\section*{Window birefringence and film growth inferred from ellipsometric readings}

\subsection*{Problem}

An ellipsometer follows the atomic layer deposition of HfO$_2$ through two chamber windows, at the vacuum wavelength $\lambda=633$~nm and the angle of incidence $\phi=70^\circ$. The sample is a model system. A uniform film of thickness $h$ and assumed refractive index $n_1=2.0$ stands for the oxide. It lies on a semi-infinite substrate of assumed index $n_2=3.9$, in an ambient of index $n_0=1$. All three media are isotropic and transparent, and $h$ is below $5$~nm. The thicknesses inferred below are those of this model.

Each window is a weak, uniform, lossless linear retarder, crossed at normal incidence without multiple reflections. Window $j$ ($j=1$ for entrance, $j=2$ for exit) has the retardance $\delta_j$, and its fast axis lies at the azimuth $\theta_j$ from the plane of incidence. A window keeps these values once it is mounted, and mounting it leaves $\phi$ unchanged.

An ideal polariser at azimuth $P$ prepares the field $(\cos P,\sin P)$ in the $p,s$ basis. An ideal detection arm determines the complex ratio $E_p/E_s$ of the outgoing field, and the instrument reports
\begin{equation}
\rho_{\rm app}=\frac{E_p}{E_s}\tan P=\tan\psi_{\rm app}\,e^{i\Delta_{\rm app}} .
\label{eq:app}
\end{equation}
Each run consists of two readings of $\Delta_{\rm app}$, called zones: $\Delta_+$ at $P=+P_0$ and $\Delta_-$ at $P=-P_0$, with $P_0=22.5^\circ$. The film has the thickness $h_0$ in runs 0, 1 and 2. A deposition step brings it to $h_3=h_0+\tau$ before run 3. The readings were made for this exercise and are rounded to three decimals. Their errors are independent, each with the standard deviation $\sigma=0.005^\circ$.

\begin{center}
\begin{tabular}{cllcc}
\hline
Run & Windows & Film & $\Delta_+$ (deg) & $\Delta_-$ (deg)\\
\hline
0 & none & before the step & 173.118 & 173.112\\
1 & entrance & before the step & 173.211 & 174.244\\
2 & both & before the step & 172.757 & 174.425\\
3 & both & after the step & 172.410 & 174.086\\
\hline
\end{tabular}
\end{center}

\begin{enumerate}
\item Find the Jones matrix of windows and sample to first order in the retardances.
\item Derive the window error of a single reading, and separate it into parts even and odd in $P$.
\item Infer $h_0$, $\tau$, $\delta_1$, $\theta_1$, $\delta_2$ and $\theta_2$.
\item Carry the reading errors through to these six parameters, and check the model against the data.
\item Find the thickness error caused by ignoring the windows, and the window drift that biases $\tau$ by $0.01$~nm.
\end{enumerate}

\subsection*{Conventions}

Fields vary as $e^{+i\omega t}$, so a phase lead is a positive phase. For the incident and the reflected beam alike, the unit vectors $p$, $s$ and the direction of propagation form a right-handed set, with the same $s$ for both beams. Azimuths are counted from $p$ towards $s$. The sample has the reflection coefficients $r_p$ and $r_s$, and
\begin{equation}
\rho=\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta},\qquad 0\le\Delta<2\pi .
\end{equation}
Angles enter the formulas in radians and are quoted in degrees. A prime denotes a derivative with respect to $h$.

\subsection*{1. Jones matrix to first order}

Apart from a common factor, which cancels in Eq.~\eqref{eq:app}, a retarder multiplies the field along its fast axis by $e^{i\delta_j/2}$ and the field along its slow axis by $e^{-i\delta_j/2}$. Rotation into the $p,s$ basis gives
\begin{equation}
W_j=\cos\frac{\delta_j}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}
+i\sin\frac{\delta_j}{2}\begin{pmatrix}\cos2\theta_j&\sin2\theta_j\\ \sin2\theta_j&-\cos2\theta_j\end{pmatrix}.
\label{eq:W}
\end{equation}
For $\delta_j\ll1$ this becomes
\begin{equation}
W_j\simeq\begin{pmatrix}1+ia_j/2&ib_j/2\\ ib_j/2&1-ia_j/2\end{pmatrix},\qquad
a_j=\delta_j\cos2\theta_j,\quad b_j=\delta_j\sin2\theta_j .
\label{eq:ab}
\end{equation}
The light meets the entrance window, the sample and the exit window in that order, so $J=W_2\,\mathrm{diag}(r_p,r_s)\,W_1$. Dropping products of retardances and writing $A=a_1+a_2$, we obtain
\begin{equation}
J=\begin{pmatrix}J_{pp}&J_{ps}\\ J_{sp}&J_{ss}\end{pmatrix}
\simeq r_s\begin{pmatrix}\rho\,(1+iA/2)&\tfrac{i}{2}(\rho b_1+b_2)\\ \tfrac{i}{2}(b_1+\rho b_2)&1-iA/2\end{pmatrix}.
\label{eq:J}
\end{equation}
The ratio of the diagonal elements is $\rho(1+iA)$, which to the same order is
\begin{equation}
\frac{J_{pp}}{J_{ss}}\simeq\tan\psi\,e^{i(\Delta+A)},\qquad
A=\delta_1\cos2\theta_1+\delta_2\cos2\theta_2 .
\label{eq:A}
\end{equation}
The cosine parts of the retardances thus shift the phase of this ratio by $A$, independently of $\psi$ and $\Delta$, and leave its modulus unchanged. The sine parts fill the off-diagonal elements. They appear as a false $p$--$s$ conversion, since the isotropic sample itself has a diagonal matrix.

\subsection*{2. Error of a reading}

The outgoing field has the components $E_p=J_{pp}\cos P+J_{ps}\sin P$ and $E_s=J_{sp}\cos P+J_{ss}\sin P$. Equation~\eqref{eq:app} therefore reads
\begin{equation}
\rho_{\rm app}=\frac{J_{pp}+J_{ps}\tan P}{J_{ss}+J_{sp}\cot P}.
\label{eq:full}
\end{equation}
Insert Eq.~\eqref{eq:J}, expand the logarithm, and use $\tan P-\cot P=-2\cot2P$:
\begin{equation}
\ln\frac{\rho_{\rm app}}{\rho}\simeq iA-ib_1\cot2P+\frac{ib_2}{2}\left(\frac{\tan P}{\rho}-\rho\cot P\right).
\label{eq:log}
\end{equation}
This expansion requires that the four quantities $\delta_1|\tan P|$, $\delta_1|\cot P|$, $\delta_2|\rho^{-1}\tan P|$ and $\delta_2|\rho\cot P|$ be small compared with 1. The imaginary part of Eq.~\eqref{eq:log} is the error of $\Delta$. Its real part is the error of $\ln\tan\psi$, whose differential is $2\,d\psi/\sin2\psi$. Hence
\begin{align}
\Delta_{\rm app}-\Delta&\simeq A-b_1\cot2P+\frac{b_2}{2}\cos\Delta\,(\tan P\cot\psi-\cot P\tan\psi),\label{eq:dD}\\
\psi_{\rm app}-\psi&\simeq\frac{b_2}{4}\sin2\psi\,\sin\Delta\,(\tan P\cot\psi+\cot P\tan\psi).
\end{align}
Every term containing $b_1$ or $b_2$ is odd in $P$, whereas $A$ does not depend on $P$. The mean and the half-difference of the two zones separate the two kinds of term:
\begin{align}
M&=\tfrac12(\Delta_++\Delta_-)=\Delta(h)+A,\label{eq:M}\\
D&=\tfrac12(\Delta_+-\Delta_-)=-b_1\cot2P_0+g(h)\,b_2,\label{eq:D}
\end{align}
where
\begin{equation}
g=\tfrac12\,\mathrm{Re}\left(\frac{\tan P_0}{\rho}-\rho\cot P_0\right).
\end{equation}
For an absent window, set $a_j=b_j=0$. The mean contains $\Delta(h)$, $a_1$ and $a_2$ as a sum, so one run cannot separate them. Mounting the windows one after the other supplies the missing equations.

\subsection*{3. Inversion}

\paragraph{Sample model.} With $q_l=(n_l^2-\sin^2\phi)^{1/2}$, the Fresnel coefficients of the interface from medium $l$ to medium $m$ are
\begin{equation}
r_s^{lm}=\frac{q_l-q_m}{q_l+q_m},\qquad
r_p^{lm}=\frac{n_m^2q_l-n_l^2q_m}{n_m^2q_l+n_l^2q_m}.
\end{equation}
Summing the multiple reflections in the film gives the Airy formula for $\mu=p,s$:
\begin{equation}
r_\mu=\frac{r_\mu^{01}+r_\mu^{12}X}{1+r_\mu^{01}r_\mu^{12}X},\qquad
X=e^{-i\kappa h},\quad \kappa=\frac{4\pi q_1}{\lambda}.
\label{eq:airy}
\end{equation}
Differentiation with $X'=-i\kappa X$ yields
\begin{equation}
L\equiv\frac{\rho'}{\rho}=-i\kappa X\,(T_p-T_s),\qquad
T_\mu=\frac{r_\mu^{12}\,[1-(r_\mu^{01})^2]}{(r_\mu^{01}+r_\mu^{12}X)(1+r_\mu^{01}r_\mu^{12}X)} .
\end{equation}
The two slopes needed for the error analysis follow from $L$:
\begin{equation}
\Delta'=\mathrm{Im}\,L,\qquad
g'=-\tfrac12\,\mathrm{Re}\left[\left(\frac{\tan P_0}{\rho}+\rho\cot P_0\right)L\right].
\end{equation}
Between $h=0$ and $h=5$~nm, the phase $\Delta(h)$ computed from Eq.~\eqref{eq:airy} falls monotonically from $\pi$, that is $180^\circ$, to $162.96^\circ$. A phase in this interval therefore fixes one thickness.

\paragraph{Reduced data.} The means and half-differences, labelled by the run $k$, are as follows.

\begin{center}
\begin{tabular}{ccc}
\hline
$k$ & $M_k$ (deg) & $D_k$ (deg)\\
\hline
0 & $173.1150$ & $0.0030$\\
1 & $173.7275$ & $-0.5165$\\
2 & $173.5910$ & $-0.8340$\\
3 & $173.2480$ & $-0.8380$\\
\hline
\end{tabular}
\end{center}

\paragraph{Thicknesses.} Runs 0 and 2 see the same film, so Eq.~\eqref{eq:M} gives $A=M_2-M_0=0.4760^\circ$. The two thicknesses then obey
\begin{equation}
\Delta(h_0)=M_0,\qquad \Delta(h_3)=M_3-M_2+M_0 .
\label{eq:h}
\end{equation}
Numerical solution gives $h_0=1.9999$~nm and $h_3=2.1000$~nm, so the step added $\tau=0.1001$~nm. With the subscripts 0 and 3 marking values at these thicknesses, the model has $\psi_0=10.742^\circ$, $g_0=-0.8564$ and $g_3=-0.8553$. The slopes are $\Delta'_0=-3.429$ and $\Delta'_3=-3.427$ degrees per nanometre.

\paragraph{Windows.} Applying Eqs.~\eqref{eq:M} and \eqref{eq:D} to runs 0, 1 and 2 gives
\begin{equation}
a_1=M_1-M_0,\quad a_2=M_2-M_1,\quad b_1=-D_1\tan2P_0,\quad b_2=\frac{D_2-D_1}{g_0}.
\label{eq:inv}
\end{equation}
The entrance window has $a_1=0.6125^\circ$ and $b_1=0.5165^\circ$. The exit window has $a_2=-0.1365^\circ$ and $b_2=0.3707^\circ$. The half-angle identity $\tan\theta=\sin2\theta/(1+\cos2\theta)$ inverts the definitions in Eq.~\eqref{eq:ab}:
\begin{equation}
\delta_j=\sqrt{a_j^2+b_j^2},\qquad \theta_j=\arctan\frac{b_j}{\delta_j+a_j},
\label{eq:polar}
\end{equation}
with $\delta_j>0$ and $|\theta_j|<\pi/2$. The results are $\delta_1=0.801^\circ$ at $\theta_1=20.1^\circ$, and $\delta_2=0.395^\circ$ at $\theta_2=55.1^\circ$. By Eq.~\eqref{eq:J}, the false conversion amplitudes in run 2 are $|J_{ps}/J_{ss}|=0.0024$ and $|J_{sp}/J_{ss}|=0.0039$.

\subsection*{4. Propagation of the errors}

We propagate the reading errors linearly, hold $\lambda$, $\phi$, $P_0$ and the indices fixed, and write $u(x)$ for the standard deviation of $x$. Each $M_k$ and each $D_k$ has the variance $(\sigma^2+\sigma^2)/4=\sigma^2/2$. Within a run their covariance is $(\sigma^2-\sigma^2)/4=0$, and different runs share no reading. The eight reduced data are therefore uncorrelated.

\paragraph{Thicknesses.} Differentiating Eq.~\eqref{eq:h} gives
\begin{equation}
dh_0=\frac{dM_0}{\Delta'_0},\qquad
d\tau=\frac{dM_3-dM_2}{\Delta'_3}+\left(\frac1{\Delta'_3}-\frac1{\Delta'_0}\right)dM_0 .
\end{equation}
Adding the variances, we find
\begin{equation}
u(h_0)=\frac{\sigma}{\sqrt2\,|\Delta'_0|},\qquad
u(\tau)=\frac{\sigma}{|\Delta'_3|}\left[1+\frac12\left(1-\frac{\Delta'_3}{\Delta'_0}\right)^2\right]^{1/2}.
\end{equation}
The window-free run enters $\tau$ through the change of slope, $1-\Delta'_3/\Delta'_0=0.0006$. It enters $h_3$ with the same weight as runs 2 and 3, so that $u(h_3)=\sqrt{3/2}\,\sigma/|\Delta'_3|=0.0018$~nm. The increment is thus better determined than the final thickness.

\paragraph{Windows.} From Eq.~\eqref{eq:inv}, $u(a_1)=u(a_2)=\sigma$. These two parameters contain $M_1$ with opposite signs and have the covariance $-\sigma^2/2$, so their sum also has $u(A)=\sigma$. The parameter $b_2$ depends on $M_0$ through $g(h_0)$:
\begin{equation}
db_2=\frac{dD_2-dD_1-\eta\,dM_0}{g_0},\qquad \eta=\frac{b_2\,g'_0}{\Delta'_0}=-0.00121.
\end{equation}
It follows that
\begin{equation}
u(b_1)=\frac{\sigma\,|\tan2P_0|}{\sqrt2},\qquad
u(b_2)=\frac{\sigma}{|g_0|}\sqrt{1+\frac{\eta^2}{2}},
\end{equation}
which amount to $0.0035^\circ$ and $0.0058^\circ$. The first expression diverges at $P_0=\pi/4$, where $b_1$ drops out of Eq.~\eqref{eq:dD}. The second diverges at $P_0=\psi_0$, where $g_0$ vanishes.

The differentials of Eq.~\eqref{eq:polar} are $d\delta_j=\cos2\theta_j\,da_j+\sin2\theta_j\,db_j$ and $2\delta_j\,d\theta_j=\cos2\theta_j\,db_j-\sin2\theta_j\,da_j$. For either window, $a_j$ and $b_j$ are built from different reduced data and are uncorrelated. Hence
\begin{align}
u^2(\delta_j)&=u^2(a_j)\cos^22\theta_j+u^2(b_j)\sin^22\theta_j,\\
u^2(\theta_j)&=\frac{u^2(a_j)\sin^22\theta_j+u^2(b_j)\cos^22\theta_j}{4\delta_j^2}.
\end{align}
The six parameters and their standard deviations are collected below.

\begin{center}
\begin{tabular}{lcc}
\hline
Parameter & Value & Standard deviation\\
\hline
$h_0$ (nm) & 1.9999 & 0.0010\\
$\tau$ (nm) & 0.1001 & 0.0015\\
$\delta_1$ (deg) & 0.8012 & 0.0045\\
$\theta_1$ (deg) & 20.07 & 0.15\\
$\delta_2$ (deg) & 0.3951 & 0.0057\\
$\theta_2$ (deg) & 55.11 & 0.37\\
\hline
\end{tabular}
\end{center}

\paragraph{Checks.} Eight readings and six parameters leave two conditions, carried by the unused data $D_0$ and $D_3$. Without windows the model requires $D_0=0$; the data give $0.0030^\circ$ with a standard deviation of $0.0035^\circ$. For run 3, Eq.~\eqref{eq:D} requires that
\begin{equation}
C=D_3-D_2-\epsilon\,(D_2-D_1),\qquad \epsilon=\frac{g_3-g_0}{g_0},
\end{equation}
vanish. The data give $C=-0.0044^\circ$, and at fixed $\epsilon$ its standard deviation is $\sigma\sqrt{1+\epsilon+\epsilon^2}=0.0050^\circ$. Both conditions are met within two standard deviations.

The largest of the four expansion parameters listed after Eq.~\eqref{eq:log} is $0.034$. To test the linearisation, insert the inferred parameters into the unexpanded Eqs.~\eqref{eq:W} and \eqref{eq:full}. The six phases so obtained for runs 1 to 3 differ from those of Eq.~\eqref{eq:dD} by at most $0.0010^\circ$, which is less than $\sigma/2$.

\subsection*{5. Consequences for tracking the growth}

If the windows are ignored, the offset $A$ in Eq.~\eqref{eq:M} is attributed to the film. To first order the thickness from run 3 is then wrong by
\begin{equation}
h_{\rm app}-h_3\simeq\frac{A}{\Delta'_3}=-0.139\ \mathrm{nm},
\end{equation}
which exceeds $\tau$ in magnitude. Solving $\Delta(h_{\rm app})=M_3$ gives $h_{\rm app}=1.961$~nm. This lies below $h_0$, so an uncorrected comparison of runs 0 and 3 would report a loss of material. Averaging the zones removes $b_1$ and $b_2$ but leaves this bias in place.

The window error $\Delta_{\rm app}-\Delta$ of Eq.~\eqref{eq:dD} is plotted against $|P|$ for both zones, with the inferred parameters of both windows and $h_0=2.00$~nm held fixed; the points are the readings of run 2 minus $M_0$, at $P_0=22.5^\circ$. The error in each zone changes with the azimuth, but the two curves are mirror images about $A=0.476^\circ$ rather than about zero. To first order, no choice of $P_0$ therefore removes the offset from the zone mean.

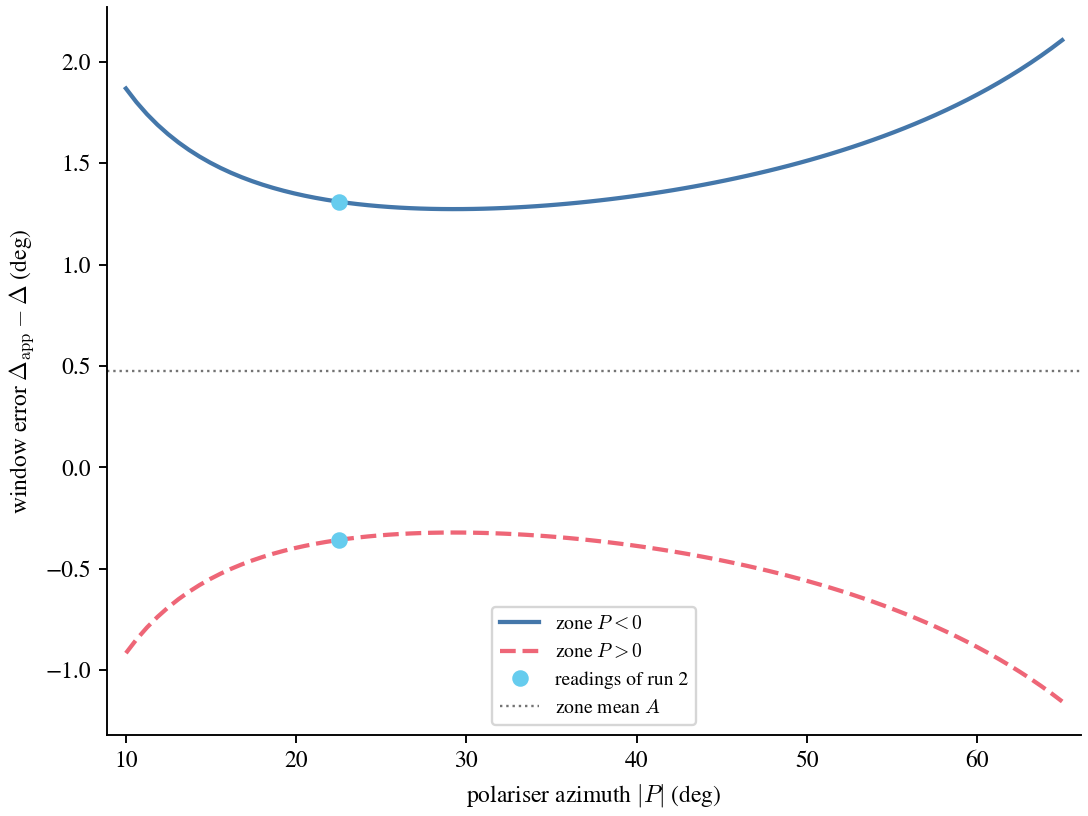

A difference between two readings taken in the same zone through the same windows is free of $A$ and $b_1$. Within a single zone, Eqs.~\eqref{eq:M} and \eqref{eq:D} give the slope at $h_0$ as
\begin{equation}
\Delta'_\pm=\Delta'_0\pm b_2\,g'_0=\Delta'_0\,(1\pm\eta).
\end{equation}
An increment tracked in one zone and converted with the window-free slope therefore has, to leading order in $\tau$, a relative error of magnitude $|\eta|=0.00121$. This error cancels in the zone mean.

Finally, let $A$ drift by $A_{\rm d}$ between runs 2 and 3. The half-difference $D_3$ contains no $a_j$ and is unchanged, while $M_3$ gains $A_{\rm d}$. By Eq.~\eqref{eq:h} the inferred increment is biased by $A_{\rm d}/\Delta'_3$. Keeping this bias below $0.01$~nm requires
\begin{equation}
|A_{\rm d}|<|\Delta'_3|\times0.01\ \mathrm{nm}=0.0343^\circ ,
\end{equation}
which is a fraction $0.072$ of the inferred window offset $A$.